# The Keldysh exponent of strong-field detachment and its two limits

Let an electron be bound with energy $I_p$ by a short-range well, and let a laser field of amplitude $F$ and angular frequency $\omega$ act on it. The detachment rate $w$ has the exponential form

$$
w\sim \exp\!\left[-\frac{2I_p}{\hbar\omega}f(\gamma)\right],\qquad
f(\gamma)=\left(1+\frac{1}{2\gamma^2}\right)\operatorname{arsinh}\gamma-\frac{\sqrt{1+\gamma^2}}{2\gamma},
$$

$$
\gamma=\frac{\omega\sqrt{2mI_p}}{eF}=\sqrt{\frac{I_p}{2U_p}},\qquad U_p=\frac{e^2F^2}{4m\omega^2}.
$$

Here $\gamma$ is the Keldysh parameter and $U_p$ the mean quiver energy of a free electron. With $K=I_p/\hbar\omega$, the sign $\sim$ means that $\ln w=-2Kf(\gamma)+o(K)$ when $K\to\infty$ at fixed $\gamma$. Factors that are algebraic in $K$ are not evaluated.

## 1. Premises and conventions

SI units are used. The electron has charge $-e$ and mass $m$.

1. The field is uniform over the ion, linearly polarised and periodic: $E_z(t)=F\cos\omega t$. The interaction energy is $H_L=eFz\cos\omega t$.
2. One electron moves in a well $V(\mathbf r)$ that vanishes outside a finite radius. Its bound state is $\phi_0(\mathbf r)\,e^{iI_pt/\hbar}$, with energy $-I_p$.
3. After detachment the well is neglected and the field is kept in full. This is the strong-field approximation.
4. The bound state is not depleted.
5. The ratio $K=I_p/\hbar\omega$ is large.

## 2. The free electron in the field

The kinetic momentum of a free electron obeys $\dot{\boldsymbol\Pi}=-eF\cos\omega t\,\hat{\mathbf z}$, so

$$
\boldsymbol\Pi(t)=\mathbf p-\frac{eF}{\omega}\sin\omega t\,\hat{\mathbf z},
$$

where $\mathbf p$ is a constant. The Volkov state is

$$
\psi_{\mathbf p}=\frac{1}{(2\pi\hbar)^{3/2}}\exp\!\left\{\frac{i}{\hbar}\left[\boldsymbol\Pi(t)\cdot\mathbf r-\int_0^t\frac{\Pi^2(t')}{2m}dt'\right]\right\}.
$$

It solves the Schrödinger equation without the well:

$$
i\hbar\,\partial_t\psi_{\mathbf p}=\left[-\dot{\boldsymbol\Pi}\cdot\mathbf r+\frac{\Pi^2}{2m}\right]\psi_{\mathbf p}
=\left[eFz\cos\omega t-\frac{\hbar^2\nabla^2}{2m}\right]\psi_{\mathbf p}.
$$

## 3. The detachment amplitude

Let $\Psi_{\mathbf p}$ be the solution with both well and field that ends as a free state of momentum $\mathbf p$. Since $\phi_0$ evolves without the field,

$$
\frac{d}{dt}\langle\Psi_{\mathbf p}|\phi_0(t)\rangle=\frac{i}{\hbar}\langle\Psi_{\mathbf p}|H_L|\phi_0(t)\rangle .
$$

Integrate from the start to the end of the field. The final overlap vanishes because bound and continuum states are orthogonal. The initial overlap, which is the detachment amplitude, is therefore $-(i/\hbar)\int\langle\Psi_{\mathbf p}|H_L|\phi_0(t)\rangle dt$. Premise 3 replaces $\Psi_{\mathbf p}$ by $\psi_{\mathbf p}$. The contribution of one period $T=2\pi/\omega$ is

$$
M_T=-\frac{i}{\hbar}\int_0^T\langle\boldsymbol\Pi(t)|H_L|\phi_0\rangle\,e^{iS(t)/\hbar}dt,\qquad
S(t)=\int_0^t\left[\frac{\Pi^2(t')}{2m}+I_p\right]dt',
$$

where $|\boldsymbol\Pi\rangle$ is the plane wave of momentum $\boldsymbol\Pi$.

**Energy condition.** The mean of $\Pi^2/2m$ over a period is $p^2/2m+U_p$. Successive periods thus differ by the phase factor $e^{i(p^2/2m+U_p+I_p)T/\hbar}$. Over many periods the contributions add in phase when

$$
\frac{p^2}{2m}+U_p+I_p=n\hbar\omega ,\qquad n\ \text{integer}.
$$

The rate is a sum of $|M_T|^2$ over these momentum shells. The steps below are taken on a shell, where $e^{iS/\hbar}$ has period $T$.

**A regular prefactor.** Let $G(t)=\langle\boldsymbol\Pi(t)|\phi_0\rangle$. Differentiating the plane wave gives $\langle\boldsymbol\Pi|H_L|\phi_0\rangle=-i\hbar\,\dot G$. Integration by parts, with boundary terms that cancel by periodicity, yields

$$
M_T=-\int_0^T\dot G\,e^{iS/\hbar}dt=\frac{i}{\hbar}\int_0^T G\left(\frac{\Pi^2}{2m}+I_p\right)e^{iS/\hbar}dt .
$$

The bound-state equation, projected on $\langle\boldsymbol\Pi|$, reads $(\Pi^2/2m+I_p)G=-\langle\boldsymbol\Pi|V|\phi_0\rangle$. Hence

$$
M_T=-\frac{i}{\hbar}\int_0^T v(\boldsymbol\Pi(t))\,e^{iS(t)/\hbar}dt,\qquad v(\boldsymbol\Pi)=\langle\boldsymbol\Pi|V|\phi_0\rangle .
$$

Because $V$ has finite range, $v$ continues analytically to all complex $t$ without poles. It is assumed to be nonzero at the saddle points found next.

## 4. Saddle points

Introduce the dimensionless variables

$$
x=\omega t,\qquad a=\frac{p_z\omega}{eF},\qquad b=\frac{p_\perp}{\sqrt{2mI_p}} .
$$

Then $S/\hbar=K\sigma(x)$ with

$$
\sigma(x)=\int_0^x\left[1+b^2+\frac{(a-\sin x')^2}{\gamma^2}\right]dx'
$$

$$
=\left(1+b^2+\frac{a^2+\tfrac12}{\gamma^2}\right)x+\frac{2a}{\gamma^2}(\cos x-1)-\frac{\sin2x}{4\gamma^2}.
$$

The saddle condition $\sigma'(x)=0$ states that $\Pi^2/2m+I_p$ vanishes, which requires complex time:

$$
\sin x=a\pm i\gamma\sqrt{1+b^2}.
$$

Write $x=\varphi+i\tau$ with $\tau>0$. The real part of the condition is $\sin\varphi\cosh\tau=a$. Each period contains two solutions in the upper half-plane, at $\varphi_s$ and $\pi-\varphi_s$, with a common height $\tau$.

**The integration path.** The integrand is analytic and periodic, so the path can be raised from the real axis to the height of the saddles: the two vertical sides cancel. Along the raised line,

$$
\frac{\partial}{\partial\varphi}\operatorname{Im}\sigma=\frac{2}{\gamma^2}\,(\sin\varphi\cosh\tau-a)\cos\varphi\,\sinh\tau .
$$

This derivative changes from negative to positive at both saddles. They are the minima of $\operatorname{Im}\sigma$ on the line, and therefore the maxima of $|e^{iK\sigma}|=e^{-K\operatorname{Im}\sigma}$. For large $K$ the integral comes from their neighbourhoods. The two saddles have equal $\operatorname{Im}\sigma$, so each contributes to $|M_T|^2$ the exponential factor

$$
e^{-W(\mathbf p)},\qquad W(\mathbf p)=2\operatorname{Im}[K\sigma(x_s)].
$$

## 5. The most favourable momentum

When $a$ or $b$ changes, the saddle $x_s$ moves too, but this motion does not change $\sigma(x_s)$ to first order because $\sigma'(x_s)=0$. The explicit dependence remains:

$$
\frac{\partial\operatorname{Im}\sigma}{\partial b}=2b\tau,
$$

$$
\frac{\partial\operatorname{Im}\sigma}{\partial a}=\frac{2}{\gamma^2}\left(a\tau-\sin\varphi\sinh\tau\right)=\frac{2a}{\gamma^2}\left(\tau-\tanh\tau\right).
$$

The last step uses $\sin\varphi=a/\cosh\tau$. Since $\tau>\tanh\tau$ for $\tau>0$, the exponent $W$ grows with $|a|$ and with $b$. Its minimum lies at $\mathbf p=0$.

The momentum $\mathbf p=0$ need not lie on an allowed shell. Let $\tau_0$ be the saddle height at $\mathbf p=0$, where $\tanh\tau_0=\gamma/\sqrt{1+\gamma^2}$. To second order in momentum, the derivatives above integrate to

$$
W(\mathbf p)-W(0)=\frac{2}{\hbar\omega}\left[\frac{p_z^2}{2m}\left(\tau_0-\frac{\gamma}{\sqrt{1+\gamma^2}}\right)+\frac{p_\perp^2}{2m}\tau_0\right].
$$

One shell has $\hbar\omega\le p^2/2m<2\hbar\omega$. On it the added exponent is below $4\tau_0$ in this order. This bound does not grow with $K$, whereas $W(0)$ is proportional to $K$.

The two saddles of a period interfere. Their relative phase depends on $p_z$, so the interference does not cancel a whole shell, and it adds no term proportional to $K$ to the logarithm of the rate. Therefore $\ln w=-W(0)+o(K)$.

## 6. The exponent in closed form

At $\mathbf p=0$ the saddles are $x=i\tau_0$ and $x=\pi+i\tau_0$ with

$$
\sinh\tau_0=\gamma,\qquad \tau_0=\operatorname{arsinh}\gamma .
$$

Integrate from $0$ to the first saddle along $x'=i\tau$. There $\sin^2x'=-\sinh^2\tau$ and $dx'=i\,d\tau$, so

$$
\operatorname{Im}\sigma=\int_0^{\tau_0}\left(1-\frac{\sinh^2\tau}{\gamma^2}\right)d\tau
=\tau_0-\frac{1}{\gamma^2}\left[\frac{\sinh\tau_0\cosh\tau_0}{2}-\frac{\tau_0}{2}\right].
$$

With $\sinh\tau_0=\gamma$ and $\cosh\tau_0=\sqrt{1+\gamma^2}$ this becomes

$$
\operatorname{Im}\sigma=\left(1+\frac{1}{2\gamma^2}\right)\operatorname{arsinh}\gamma-\frac{\sqrt{1+\gamma^2}}{2\gamma}=f(\gamma).
$$

Hence $W(0)=2Kf(\gamma)$, which is the stated exponent.

**Width of the saddle.** The second derivative is $\sigma''=\sin2x/\gamma^2=2i\sqrt{1+\gamma^2}/\gamma$. For a real displacement $u$ from the saddle,

$$
e^{iK\sigma}\simeq e^{-Kf}\exp\!\left[-K\frac{\sqrt{1+\gamma^2}}{\gamma}\,u^2\right].
$$

The coefficient of $u^2$ exceeds $K$ for every $\gamma$. Large $K$ thus narrows the Gaussian for small and large $\gamma$ alike.

**Numerical check of the method.** At $\mathbf p=0$ and even $n$ the two saddles add in phase, which gives

$$
\int_0^{2\pi}e^{iK\sigma}dx\simeq 2\sqrt{\frac{\pi\gamma}{K\sqrt{1+\gamma^2}}}\;e^{-Kf(\gamma)},\qquad K\left(1+\frac{1}{2\gamma^2}\right)=n .
$$

For $\gamma=$ 1 and $n=$ 20, direct integration gives 2.22 × 10⁻⁴ and the saddle formula gives 2.24 × 10⁻⁴.

## 7. Tunnelling limit, $\gamma\ll1$

Substitute $\sinh\tau=\gamma u$ in the integral for $\operatorname{Im}\sigma$ of section 6 and expand the square root:

$$
f(\gamma)=\gamma\int_0^1\frac{1-u^2}{\sqrt{1+\gamma^2u^2}}\,du
=\gamma\int_0^1(1-u^2)\left(1-\frac{\gamma^2u^2}{2}+\dots\right)du .
$$

The coefficient of $\gamma$ is $1-\frac13=\frac23$, and that of $\gamma^3$ is $-\frac12\left(\frac13-\frac15\right)=-\frac1{15}$:

$$
f(\gamma)=\frac{2\gamma}{3}-\frac{\gamma^3}{15}+O(\gamma^5).
$$

With $\gamma=\omega\sqrt{2mI_p}/(eF)$ the frequency cancels from the leading term of $2Kf$:

$$
w\sim\exp(-W_{\rm tun}),\qquad W_{\rm tun}=\frac{4\sqrt{2m}\,I_p^{3/2}}{3\hbar eF}.
$$

In atomic units ($\hbar=m=e=1$) this reads $w\sim\exp[-2(2I_p)^{3/2}/(3F)]$. The next term of the exponent, $2\gamma^3K/15$, is proportional to $\omega^2$ at fixed $F$, so it vanishes as $\omega\to0$. The limit is the exponent of tunnelling through the triangular barrier of a static field $F$.

## 8. Multiphoton limit, $\gamma\gg1$

For large $\gamma$,

$$
\operatorname{arsinh}\gamma=\ln2\gamma+\frac{1}{4\gamma^2}+\dots,\qquad
\frac{\sqrt{1+\gamma^2}}{2\gamma}=\frac12+\frac{1}{4\gamma^2}+\dots
$$

The two terms $1/(4\gamma^2)$ cancel, which leaves

$$
f(\gamma)=\ln2\gamma-\frac12+\frac{\ln2\gamma}{2\gamma^2}+\dots
$$

At fixed $\omega$ the last term vanishes as $F\to0$. With $W_{\rm mp}=K(2\ln2\gamma-1)$,

$$
w\sim e^{-W_{\rm mp}}=\left(\frac{e_{\rm N}}{4\gamma^2}\right)^{K}=\left(\frac{e_{\rm N}U_p}{2I_p}\right)^{I_p/\hbar\omega},
$$

where $e_{\rm N}$ is the base of natural logarithms. Since $U_p$ is proportional to the intensity $I$, this is the power law $w\propto I^{\,I_p/\hbar\omega}$.

$f(\gamma)$ is plotted against the Keldysh parameter together with its leading tunnelling and multiphoton forms; no other parameter enters. The full curve lies between the two forms over the range shown. It leaves the tunnelling line as $\gamma$ grows and approaches the multiphoton logarithm from above.

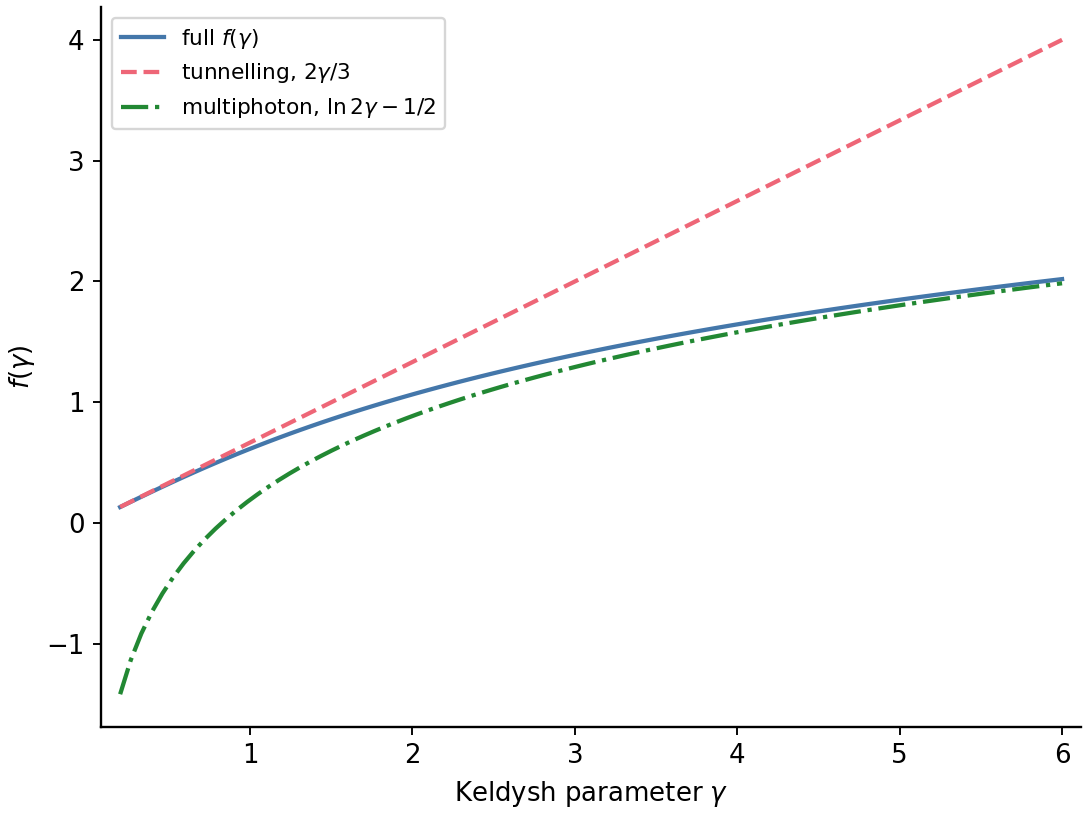

**From $K$ to a whole number of photons.** On a shell the coefficient of $x$ in $K\sigma$ equals $n$. As $F\to0$ at fixed $\mathbf p$, both $\sinh\tau$ and $\cosh\tau$ grow as $1/F$, so $\tau=\ln(1/F)+\text{const}$. The other terms of $K\operatorname{Im}\sigma$ tend to constants. The shell therefore contributes $e^{-2n\tau}\propto F^{2n}\propto I^n$. The power $K$ belongs to the exponent at $\mathbf p=0$; the kinetic energy on the shell raises it to the integer $n$.

## 9. Slope against intensity

Because $\gamma\propto I^{-1/2}$, the Keldysh exponential has the local logarithmic slope

$$
s=-\frac{dW(0)}{d\ln I}=K\gamma f'(\gamma)=K\left[\frac{\sqrt{1+\gamma^2}}{\gamma}-\frac{\operatorname{arsinh}\gamma}{\gamma^2}\right].
$$

It tends to $K$ for $\gamma\to\infty$, which recovers the power law. For $\gamma\to0$ it tends to $2\gamma K/3=W_{\rm tun}/2$, the slope of the tunnelling exponential.

## 10. Illustration: a model negative ion in the near infrared

Take a model negative ion of the F⁻ kind with a finite-range well and an assumed detachment energy of 3.4 eV. The wavelength is 1.8 µm. The results belong to this model.

The photon energy is $\hbar\omega=$ 0.689 eV, and $K=$ 4.94. The field amplitude follows from the cycle-averaged intensity through $F=\sqrt{2I/(\varepsilon_0c)}$. At the three intensities the exponents are:

| $I$ (W/cm²) | $F$ (V/nm) | $\gamma$ | $W(0)$ | $W_{\rm tun}$ | $W_{\rm mp}$ | slope $s$ |
|---|---|---|---|---|---|---|
| 10¹¹ | 0.868 | 7.50 | 22.0 | 49.3 | 21.8 | 4.74 |
| 10¹² | 2.74 | 2.37 | 11.8 | 15.6 | 10.4 | 3.95 |
| 10¹³ | 8.68 | 0.750 | 4.70 | 4.93 | −0.938 | 2.14 |

At the lowest intensity the multiphoton form is the closer of the two limits. The tunnelling form there makes the exponential factor too small by a factor of 7.2 × 10¹¹ relative to the Keldysh exponential. At the highest intensity the tunnelling form is the closer one, and the corresponding factor is 1.27. The multiphoton exponent is negative in that row because $\ln2\gamma<\tfrac12$, which lies outside the premise $\gamma\gg1$.

Between the lowest and the highest intensity the Keldysh exponential grows by a factor of 3.38 × 10⁷, while its local slope falls from 4.74 to 2.14.